HOW STATIC IS STATIC SCREENING?
Cooling a silicon electron gas in the Bloch–Grüneisen regime

Student: With strong static screening, a two-dimensional electron gas cools to bulk phonons as Te⁷ − Tph⁷. My Si/SiGe well sits at 0.1 K. Phonons there are slow, so the word "static" costs me nothing.

Lecturer: Slow compared with what? The screening charge consists of electrons moving at the Fermi velocity vF. A potential with in-plane wave number q and frequency ω looks static to them if ω ≪ vF q. For a phonon travelling in a given direction, ω and q are proportional. Cooling lowers both and leaves their ratio alone.

Student: Then show me where the assumption enters.

Lecturer: First the premises. The phonons are bulk, longitudinal and isotropic, with ω = sQ. The angle θ is measured from the normal of the well, so q = Q sin θ. They shift the electron energy through one deformation potential Ξ, the same in each valley. The gas is degenerate, collisionless and parabolic with mass m, and kTe ≪ 2ħs kF. The well is thin compared with 1/Q. Screening is treated in the random-phase approximation, with one dielectric constant εr all around. We count the heat that leaves through electron–hole pairs, and P is positive when the electrons lose heat.

The golden rule gives, per area,

P = ∫ d³Q/(2π)³ · ħω · (2π/ħ) · ħΞ²Q/(2ρs) · S/|ε|² · [N(ω,Te) − N(ω,Tph)].

Here ρ is the mass density, N the Bose function, ε the screening function, and S counts the electron pairs that can take part.

Student: Why do two Bose functions appear, when the electrons are fermions?

Lecturer: Because the Fermi function f at temperature Te obeys

f(E)[1 − f(E − ħω)] = N(ω,Te)[f(E − ħω) − f(E)].

Emission minus absorption then leaves the difference of the two Bose functions. The remaining factor f(E − ħω) − f(E) integrates over energy to ħω.

Energy conservation fixes the angle α between velocity and q. Since q ≪ 2kF, it reads cos α = u, with u = ω/(vF q). Averaging the delta function over α gives

S = D u / [π√(1 − u²)],  D = gm/(2πħ²),

where g counts spins and valleys. For u > 1 no pair can take part.

Student: So the sound speed already appears in S. And the screening?

Lecturer: That is where your assumption enters. The static form is

ε = 1 + K/q,  K = e²D/(2ε₀εr).

Strong screening means q ≪ K, so 1/|ε|² becomes q²/K². With η = s/vF we have u = η/sin θ, and collecting factors gives

P = ħΞ²Dη/(4π²ρ) · ∫ dQ Q⁴ [N(ω,Te) − N(ω,Tph)] · ∫ dθ 1/[√(1 − u²) |ε|²].

The angle runs over sin θ > η. Without screening, ε = 1, and Q⁴ yields Te⁵ − Tph⁵. Static screening supplies q² = Q² sin²θ, hence Q⁶ and Te⁷ − Tph⁷.

Student: The angular integral looks nasty. The root vanishes at the edge.

Lecturer: Substitute cos θ = √(1 − η²) sin φ, with φ between −π/2 and π/2. Then

√(1 − u²) = √(1 − η²) cos φ / sin θ,

and the measure dθ/√(1 − u²) turns into dφ. The edge singularity is gone. Without screening the angular integral is π, whatever η < 1 may be. With strong static screening it is

∫ dφ [1 − (1 − η²) sin²φ] = (π/2)(1 + η²).

Student: So the finite sound speed raises the power. I add η² and go home?

Lecturer: You would go home with the wrong sign. You kept ω in the pair count and set it to zero in the screening. Both describe the same electrons, so let us treat both at frequency ω.

Apply a total potential energy U varying as exp(iq·r − iωt). The linearised collisionless response of the density is

δn = −D U L,  L = ⟨cos α/(cos α − z)⟩,

where the average runs over the direction of motion and z = u + i0. The small imaginary part switches the potential on slowly from the past. For Im z > 0 the average is

L = 1 + iz/√(1 − z²),

with the root whose real part is positive. Letting z approach the real value u < 1 gives

L = 1 + iu/√(1 − u²).

The density δn produces its own potential energy, e²δn/(2ε₀εr q) = −(K/q) L U. Hence

ε = 1 + (K/q) L.

At u = 0 we recover the static form.

Student: The real part of L is still 1. The new part is imaginary, which is damping. Why should damping improve the screening?

Lecturer: The golden rule contains |ε|², and two components a quarter period apart add in squares:

|L|² = 1 + u²/(1 − u²) = 1/(1 − u²).

For strong screening, therefore,

1/|ε|² = (q²/K²)(1 − u²).

The out-of-phase charge reduces the squared potential by the factor 1 − u². The pair count raises the power by 1/√(1 − u²). Their product is √(1 − u²), which is below one for every u between 0 and 1.

Student: But u reaches 1 at the edge of the allowed angles. You cannot expand in u there.

Lecturer: I don't need to. In the variable φ, sin²θ (1 − u²) equals (1 − η²) cos²φ. The angular integral is

∫ dφ (1 − η²) cos²φ = (π/2)(1 − η²).

This holds for any η < 1 under our premises. The radial integral gives 6! ζ(7) (k/ħs)⁷ (Te⁷ − Tph⁷), with ζ the Riemann zeta function, so

P = [6! ζ(7)/(8π)] · ħΞ²Dη/(ρK²) · (k/ħs)⁷ · (1 − η²) · (Te⁷ − Tph⁷).

The static calculation has 1 + η² in place of 1 − η². Dropping the static assumption thus multiplies its power by

r = (1 − η²)/(1 + η²) = 1 − 2η² + terms of order η⁴.

The first correction is −2η².

Student: Two η² or one? I could compare with a formula that has neither bracket.

Lecturer: That formula keeps the factor u in the pair count but replaces the root √(1 − u²) by 1 at all angles, and it sets u to zero in the screening. Relative to it, the change is −η². Relative to static screening with the correct pair count, it is −2η² to first order. State the reference before you quote the percentage.

Student: Then put in my well.

Lecturer: The density is 2 × 10¹¹ electrons per cm², the electron temperature is 0.1 K, and we set the lattice at 0.02 K. I assume an in-plane mass of 0.19 free-electron masses and g = 4, meaning two spins and two equally filled valleys. For the isotropic sound speed I use s = √(C11/ρ), with C11 = 165.64 GPa (compiled value, Oses 2018) and an assumed density ρ = 2300 kg/m³. The results belong to this model of the well.

kF = √(4πn/g) = 7.93 × 10⁷ 1/m
vF = ħkF/m = 4.83 × 10⁴ m/s
s = 8490 m/s
η = s/vF = 0.176

Student: And the correction?

Lecturer: The first-order term −2η² is −6.17 percent. The full ratio is r = 0.9401, a reduction of 5.99 percent. Relative to the formula without either bracket, the reduction is η², or 3.09 percent.

Student: Surely it shrinks if I cool further.

Lecturer: Look for a temperature in η. There is none. That is why the exponent stays at seven and the coefficient alone changes. What helps is density:

η² = g m² s²/(4πħ²n).

Double n at fixed g and the first correction halves.

The power in the strong-screening limit, divided by that of the formula without either bracket, is plotted against the density n for static and dynamic screening, with g = 4, m = 0.19 free-electron masses and s = 8490 m/s held fixed. Static screening puts the power above the reference and dynamic screening puts it below by the same amount. Both curves approach the reference as the density rises.

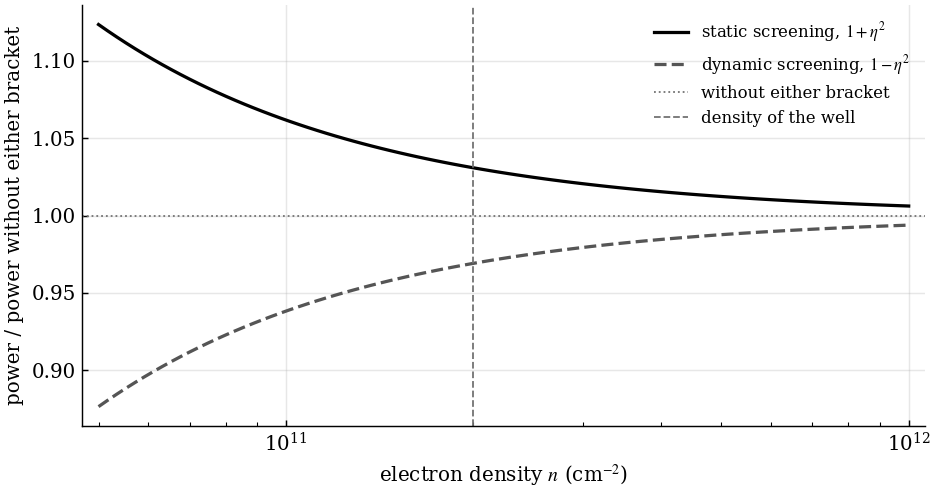

Student: Let me attack the other premises. Is the gas cold enough for your formula?

Lecturer: Here kTe/(2ħs kF) = 0.00973, and kTe divided by the Fermi energy is 0.00684. Both are well below one, as we required.

Student: You also let K/q go to infinity. At finite K your neat cancellation might fail.

Lecturer: A fair objection, so keep K finite. With εr = 11.7 (compiled value at 300 K, Ioffe Institute) carried over to the model, K = 1.23 × 10⁹ 1/m. The thermal wave number kTe/ħs is 1.54 × 10⁶ 1/m. In the angular integral we now use

static: 1/|ε|² = q²/(q + K)²
dynamic: 1/|ε|² = q²/[(q + K)² + K²u²/(1 − u²)].

Integrating numerically over angle and wave number gives a dynamic-to-static ratio of 0.9405, against 0.9401 in the strong-screening limit. The difference is less than a tenth of the correction itself.

Student: Fine, a few percent of what? Give me watts.

Lecturer: For that we need Ξ, which I assume to be 9 eV. In the strong-screening limit, the power per area is

static: 6.82 × 10⁻¹¹ W/m²
dynamic: 6.41 × 10⁻¹¹ W/m².

The ratio contains neither Ξ nor K, so a different choice of Ξ rescales both lines equally.

Student: In an experiment I would fix the heater power and ask for the temperature. Does the seventh power rescue me?

Lecturer: Partly. Choose the heat load for which the static formula returns Te = 0.1 K. The dynamic formula needs a larger Te⁷ − Tph⁷, by the factor 1/r. Solving for the temperature gives 0.1009 K, an increase of 0.89 percent. With a cold lattice, the first-order shift is 2η²/7, since a small relative change of Te⁷ is seven times that of Te.

Student: So the assumption sits in ε, its removal costs 2η² of the statically screened power, and more cooling does not remove it.

Lecturer: Yes. The typical phonon's frequency falls as you cool, but its wavelength grows by the same factor, and the electrons still need to cross it. The measure of "static" is s/vF, which the electron density sets.